# Time-integrated interstitial excess at a buried marker

## The claim and its terms

**Student:** I have damage in a thin layer at 50 nm and a boron marker at 200 nm. The clusters in the layer capture and release interstitials by some complicated law. How can I predict anything at the marker without that law?

**Lecturer:** By asking for the area under the curve of excess against time, and leaving the curve itself open. Take a semi-infinite crystal at fixed temperature, with depth $x\ge 0$ and the surface at $x=0$. Free interstitials have concentration $C_I(x,t)$, constant diffusivity $D_I$, and a uniform equilibrium concentration $C_I^*$. Write the free excess as

$$u(x,t)=C_I(x,t)-C_I^* .$$

Clusters hold $S(x,t)$ interstitials per unit volume and do not move. The total excess is $m=u+S$, and its initial profile is $n(y)=m(y,0)$, with a finite dose $Q=\int_0^\infty n\,dy$. The claim is

$$\boxed{\;U(x)\equiv\int_0^\infty \left(C_I-C_I^*\right)dt=\frac{1}{D_I}\int_0^\infty \min(x,y)\,n(y)\,dy\;}$$

**Student:** Does $n$ count the free interstitials or the clustered ones?

**Lecturer:** Both. An interstitial stored in a cluster at the start contributes to $n$ just as a free one does.

**Student:** And the conditions?

**Lecturer:** The surface is a perfect sink, so $u(0,t)=0$ for $t>0$. Nothing is lost in the bulk. The clusters dissolve completely, so $S\to 0$ at late times. The marker is a dilute tracer that leaves the interstitial balance unchanged. Between them, the absence of bulk loss and the immobility of the clusters give

$$\frac{\partial}{\partial t}(u+S)=D_I\frac{\partial^2u}{\partial x^2}. \tag{1}$$

Capture moves an interstitial from $u$ to $S$, release moves it back, and the sum on the left does not notice.

## First derivation: count what lies beyond a plane

**Student:** Then start from (1), and please don't solve it with a special cluster law.

**Lecturer:** No law is needed. Choose a plane at depth $x$ and count the excess beyond it, per unit area:

$$M_x(t)=\int_x^\infty m(y,t)\,dy .$$

Integrate (1) from $x$ to infinity. The flux vanishes at great depth, so

$$\frac{dM_x}{dt}=-D_I\frac{\partial u}{\partial x}(x,t). \tag{2}$$

**Student:** Check the sign for me.

**Lecturer:** The flux toward larger depth is $-D_I\,\partial u/\partial x$. It carries interstitials into the region beyond the plane, so it equals the rate of increase of $M_x$. If $u$ rises with depth at the plane, the flux runs toward the surface and $M_x$ falls.

**Student:** That gives me a gradient. I wanted the excess itself.

**Lecturer:** Integrate the gradient from the surface to the marker depth $X$. Since $u(0,t)=0$,

$$D_I\,u(X,t)=\int_0^X D_I\frac{\partial u}{\partial x}\,dx=-\frac{d}{dt}\int_0^X M_x(t)\,dx. \tag{3}$$

**Student:** With a delta-like layer of clusters, the gradient jumps at the layer. Does that spoil (3)?

**Lecturer:** No. For $t>0$ the concentration $u$ is continuous across the layer, and its gradient has a finite jump there. A finite jump at one depth adds nothing to an integral over depth.

**Student:** And where does the minimum come from?

**Lecturer:** From exchanging the order of the two depth integrals:

$$\int_0^X M_x\,dx=\int_0^X dx\int_x^\infty m(y,t)\,dy=\int_0^\infty m(y,t)\,\min(X,y)\,dy. \tag{4}$$

An interstitial at depth $y$ is counted once for each plane $x$ that lies above it, with $x$ between 0 and $X$. Those planes fill a length $y$ if $y<X$, and a length $X$ otherwise.

Now integrate (3) from time zero to a finite time $T$:

$$D_I\int_0^T u(X,t)\,dt=\int_0^\infty \min(X,y)\,\bigl[n(y)-m(y,T)\bigr]dy. \tag{5}$$

**Student:** The last term still contains the unknown clusters.

**Lecturer:** It contains what is left at time $T$. Suppose the crystal empties of excess, in the sense that $\int_0^\infty |m(y,T)|\,dy\to 0$. Because $\min(X,y)\le X$,

$$\left|\int_0^\infty\min(X,y)\,m(y,T)\,dy\right|\le X\int_0^\infty|m(y,T)|\,dy\longrightarrow 0 .$$

The leftover term drops out, and (5) becomes the boxed result with $x=X$.

**Student:** So slow clusters change how long I wait, but not the final area.

**Lecturer:** That is what (5) says. The cluster history enters through the leftover $m(y,T)$, and complete emptying removes it.

## Second derivation: follow each release with an image kernel

**Student:** One balance argument can hide a mistake. Can you reach the same place without counting excess beyond planes?

**Lecturer:** Yes. Follow the interstitials from the place and moment of their release. First put one free interstitial per unit area at depth $y$ at time zero, with no clusters present. A source at $y$ and a negative image at $-y$ give

$$G(x,y,t)=\frac{1}{\sqrt{4\pi D_I t}}\left[e^{-(x-y)^2/4D_It}-e^{-(x+y)^2/4D_It}\right]. \tag{6}$$

Each term solves the diffusion equation. The two cancel at $x=0$, as the perfect sink demands. At $t\to0$ the first becomes the unit source, while the image source lies outside the crystal.

**Student:** You now need the integral of $G$ over all time, and each term alone decays as $t^{-1/2}$. Each of those integrals diverges.

**Lecturer:** So keep them together. The bracket is the integral of a derivative with respect to a length $a$:

$$G=\int_{|x-y|}^{x+y}\frac{a}{2D_It}\,\frac{e^{-a^2/4D_It}}{\sqrt{4\pi D_It}}\,da .$$

The integrand is nonnegative, so the time integral may be done first. Put $q=a/\sqrt{4D_It}$. Then

$$\frac{a}{2D_It}\frac{dt}{\sqrt{4\pi D_It}}=-\frac{dq}{D_I\sqrt\pi},$$

and as $t$ runs from 0 to infinity, $q$ runs from infinity to 0. For each $a>0$ the time integral is therefore

$$\frac{1}{D_I\sqrt\pi}\int_0^\infty e^{-q^2}dq=\frac{1}{2D_I}.$$

What remains is the length of the interval in $a$:

$$\int_0^\infty G(x,y,t)\,dt=\frac{(x+y)-|x-y|}{2D_I}=\frac{\min(x,y)}{D_I}. \tag{7}$$

**Student:** Fine for free interstitials. Mine sit in clusters, and the release rate depends on $u$, which is the thing you are calculating. Isn't that circular?

**Lecturer:** It would be if I claimed to predict the release. I don't. Take the actual solution of the full problem, whatever its cluster law, and read off its net release rate

$$s(y,t)=-\frac{\partial S}{\partial t}(y,t).$$

Capture counts as negative release. With this history inserted, $u$ obeys the linear equation

$$\frac{\partial u}{\partial t}=D_I\frac{\partial^2u}{\partial x^2}+s(x,t),$$

and superposition gives

$$u(x,t)=\int_0^\infty G(x,y,t)\,u(y,0)\,dy+\int_0^t dt'\int_0^\infty G(x,y,t-t')\,s(y,t')\,dy. \tag{8}$$

This is an identity for the actual solution. The cluster law may be nonlinear.

**Student:** Now integrate over time.

**Lecturer:** A release at $t'$ produces the curve $G$ shifted by $t'$, and a shift leaves the area unchanged. In symbols, put $\tau=t-t'$ in the second term of (8) and exchange the integrals. The exchange is allowed if $\int_0^\infty\!\int_0^\infty|s|\,dy\,dt$ is finite, since by (7) each release is weighted by at most $x/D_I$. The result is

$$U(x)=\int_0^\infty\frac{\min(x,y)}{D_I}\left[u(y,0)+\int_0^\infty s(y,t')\,dt'\right]dy. \tag{9}$$

Complete dissolution fixes the inner integral:

$$\int_0^\infty s(y,t')\,dt'=S(y,0)-S(y,\infty)=S(y,0).$$

The bracket in (9) is $u(y,0)+S(y,0)=n(y)$, and the boxed result appears again.

**Student:** What if an interstitial is captured again at another depth before it escapes?

**Lecturer:** The capture enters $s$ as a negative source at that depth, and the later release as an equal positive source at the same depth. Clusters don't move, so both carry the same weight $\min(x,y)/D_I$ and cancel in (9). Repeated capture changes the timing and leaves the area alone.

## The layer and the marker

**Student:** Put my layer in.

**Lecturer:** For $n(y)=Q\,\delta(y-y_0)$,

$$U(x)=\frac{Q}{D_I}\min(x,y_0).$$

Your marker lies deeper than the layer, so $U=Qy_0/D_I$. The marker depth has dropped out.

**Student:** But a deeper marker gets its interstitials later. Why isn't its total smaller?

**Lecturer:** Look at (2) integrated over time: $D_I\,dU/dx$ equals the initial excess beyond the plane. Beyond the layer there was none, so $U$ is flat there. Interstitials do wander past such a plane, but each one returns on its way to the surface, and the net crossing is zero.

For numbers, use a model semiconductor with an excess dose of 10¹³ cm$^{-2}$. Its assumed parameters are $D_I$ = 10⁻¹⁰ cm$^2$/s, $C_I^*$ = 10¹³ cm$^{-3}$ and an equilibrium boron diffusivity $D_B^*$ = 5 × 10⁻¹⁷ cm$^2$/s. Then:

| Quantity at the marker | Value in the model |
|---|---|
| $U=Qy_0/D_I$ | 5.00 × 10¹⁷ s/cm$^3$ |
| $U/C_I^*$, the time-integrated relative excess | 50000 s |

**Student:** I measure boron, not interstitials.

**Lecturer:** Add the premise that the boron diffusivity follows the local interstitial concentration, $D_B=D_B^*\,C_I/C_I^*$. Then the excess diffusivity, integrated over time at the marker depth, is

$$\int_0^\infty(D_B-D_B^*)\,dt=\frac{D_B^*}{C_I^*}\,U=\frac{D_B^*\,Q\,y_0}{D_I\,C_I^*}.$$

In the model this is 250 nm$^2$. The interstitial parameters enter through the product $D_IC_I^*$.

**Student:** And if I had put the marker above the damage, at 25 nm?

**Lecturer:** Then $\min(x,y_0)=x$, and the integral is smaller by the factor $x/y_0$ = 0.500.

**Student:** My furnace does not run for an infinite time. How long is long enough?

**Lecturer:** Factor the kernel (6) and use $1-e^{-z}\le z$:

$$G=\frac{e^{-(x-y)^2/4D_It}}{\sqrt{4\pi D_It}}\left(1-e^{-xy/D_It}\right)\le\frac{xy}{D_It\sqrt{4\pi D_It}} .$$

Integrating the bound from $T$ to infinity gives $xy/(D_I\sqrt{\pi D_IT})$. For $x\ge y_0$ the full area per released interstitial is $y_0/D_I$, so the missing fraction obeys

$$\text{missing fraction}\le\frac{x}{\sqrt{\pi D_IT}} .$$

To guarantee a missing fraction of at most 0.05 at your marker, the model needs $T=x^2/(\pi D_I\,\epsilon^2)$ with $\epsilon$ = 0.05, which is 509 s.

**Student:** Counted from when?

**Lecturer:** From the release. If the clusters dissolve without recapture, counting $T$ from the end of dissolution is enough, because each earlier release has had more time.

The excess integrated up to time $T$, as a fraction of $Qy_0/D_I$, is plotted for four marker depths $x$, with the whole dose released at $y_0$ = 50 nm at time zero, no recapture, and $D_I$ = 10⁻¹⁰ cm$^2$/s. Below the layer, a deeper marker collects its area later, but all three curves approach the same full value. The marker above the layer, at 25 nm, levels off at 0.500 of it.

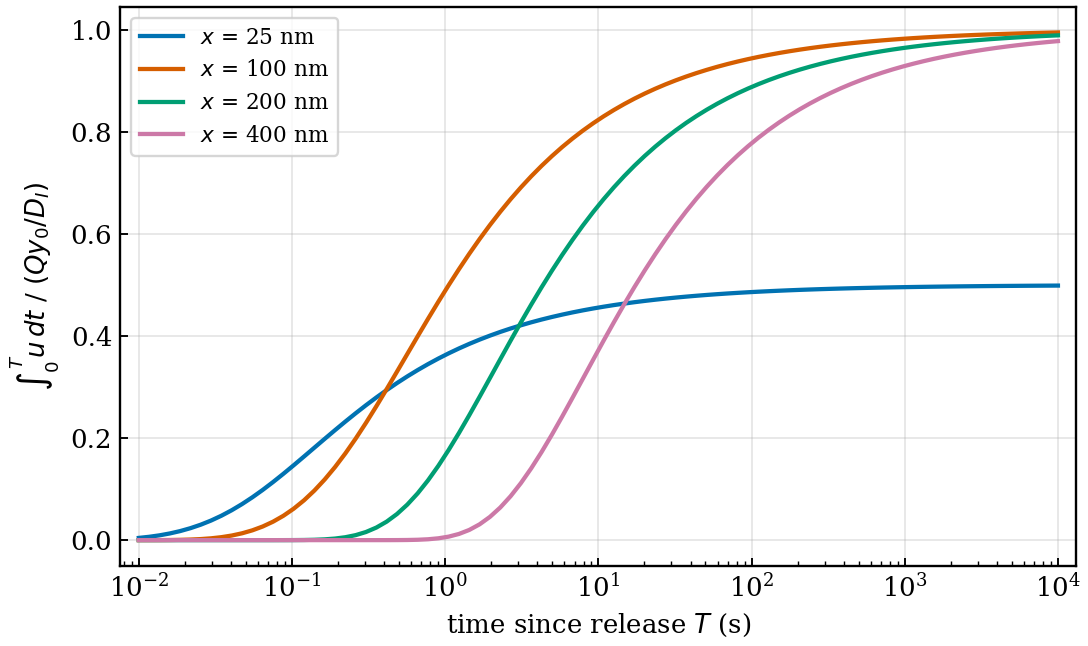

## What each route assumes

**Student:** Both routes gave the same formula. Did they use the same premises?

**Lecturer:** They share the physical ones and differ in the mathematical ones.

| Premise | Plane counting | Image kernel |
|---|---|---|
| Perfect sink at the surface | sets $u(0,t)=0$ in (3) | fixes the negative image in (6) |
| No bulk loss | gives (2) | leaves $s$ as the sole source |
| Immobile clusters | leave free interstitials as the sole flux | release at the depth of capture |
| Constant, uniform $D_I$ | used in (3) | used in (6) |
| End of the process | total excess tends to zero | cluster content tends to zero |
| Convergence | flux vanishes at great depth | total absolute release is finite |

**Student:** Why does the second route not assume that the free excess disappears?

**Lecturer:** The kernel supplies it. Integrating (6) over depth gives the fraction of interstitials still in the crystal, $\operatorname{erf}\!\left(y/\sqrt{4D_It}\right)$, which tends to zero. The first route never solves the diffusion equation, so it has to take emptying as a premise. In return, it needs no bound on the total absolute release.

**Student:** Does either route survive a diffusivity that varies with depth?

**Lecturer:** The first does. Keep the flux as $-D_I(x)\,\partial u/\partial x$, with $C_I^*$ still uniform, and divide (2) by $D_I(x)$ before integrating over depth:

$$U(X)=\int_0^X\frac{dx}{D_I(x)}\int_x^\infty n(y)\,dy .$$

The kernel (6) was built for constant $D_I$ and would have to be replaced.

**Student:** Now break the physical premises. Suppose the surface is a poor sink.

**Lecturer:** Let it absorb at a finite rate, $D_I\,\partial u/\partial x=k_s\,u$ at $x=0$. By (2), $k_su(0,t)=-dM_0/dt$, so the surface value integrates to $Q/k_s$. It must be added when the gradient is integrated from the surface:

$$U(x)=\frac{1}{D_I}\int_0^\infty\min(x,y)\,n(y)\,dy+\frac{Q}{k_s}.$$

The perfect sink is the limit $k_s\to\infty$.

**Student:** Suppose interstitials are lost in the bulk.

**Lecturer:** Subtract a loss rate $R(y,t)$ on the right of (1) and repeat the first route:

$$D_I\,U(x)=\int_0^\infty\min(x,y)\left[n(y)-\int_0^\infty R(y,t)\,dt\right]dy .$$

A positive loss lowers the area, by an amount that depends on where it occurs.

**Student:** Suppose a fraction $f$ of my layer never dissolves.

**Lecturer:** With that fraction left at $y_0$ and no free excess remaining, (5) gives $U=(1-f)\,Q\min(x,y_0)/D_I$.

**Student:** And mobile clusters?

**Lecturer:** Let the stored interstitials diffuse with a constant diffusivity $D_c$ and vanish at the surface. The flux in (2) gains a term, and the same steps give

$$D_I\,U(x)+D_c\int_0^\infty S(x,t)\,dt=\int_0^\infty\min(x,y)\,n(y)\,dy .$$

The right side is now shared between two carriers. With $D_c=0$ the free interstitials carry all of it, whatever the clusters do in between.